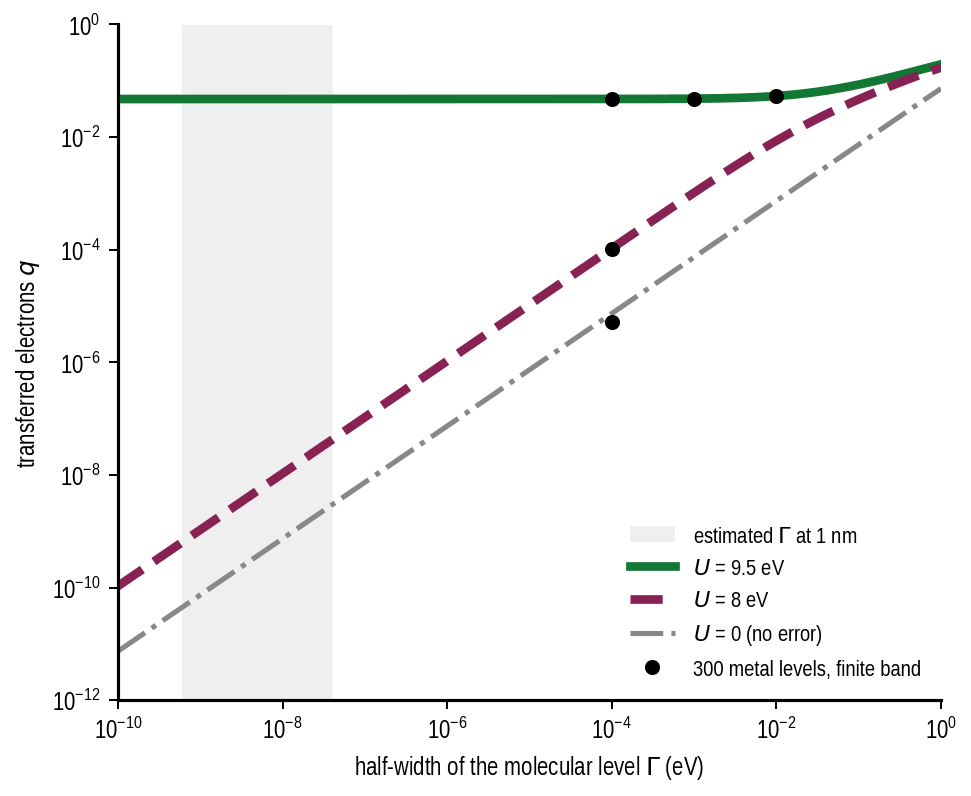

Start in the pale grey strip. An oxygen-like molecule sits 1 nm from a metal, and the strip shows roughly how much tunnelling broadens its empty level at that distance. The height of each line is the average number of electrons that have moved onto the molecule. This is a simple model with rough zinc-like values: moving a whole electron costs 4.3 eV, so the distant molecule should be neutral.

Now go up the strip from the dashed line to the green one, and count the powers of ten you cross. The only thing changed between them is $U$, the curvature that an approximate density functional wrongly gives the energy between whole numbers of electrons. It went from 8 to 9.5 eV, less than a fifth.

Why so much? Follow the dashed line to the left. Each factor of ten in $\Gamma$ costs a factor of ten in charge. That is the signature of a level above the Fermi energy, with only its tail filled: $q \approx \Gamma/(\pi x)$, where $x$ is the level's height. Use the black dot on that line. Its two coordinates are practically the same number, so $x \approx 1/\pi$, about 0.3 eV.

The green line doesn't care about $\Gamma$ over most of the plot. Here the empty level starts below the Fermi energy. Electrons flow in, and each bit of charge $q$ lifts the level by $Uq$, until it reaches the Fermi energy and filling stops. So read the height of the plateau and multiply by 9.5 eV. You should get a little under half an electronvolt: that's how deep the level started. Weaker tunnelling can't remove this charge, because a ground-state calculation never asks how long the electron needs to get across.

Now compare the dashed line with the dash-dotted one, where the error is switched off. They run parallel, more than a factor of ten apart. As a ratio, that's a serious error. As a charge, inside the strip, it's less than a ten-millionth of an electron, and you can forget it. The green charge you can't forget: it's a few hundredths of an electron, on a molecule that should have none.

Last, the right-hand edge. At $\Gamma = 1$ eV the green and dashed lines nearly touch. The level is now broader than its starting distance from the Fermi energy in either case, so which side it started on hardly matters.

So keep two ranges in mind. With a broad level, that change in $U$ is a modest correction. With a narrow one, it decides whether there is a charge worth mentioning at all.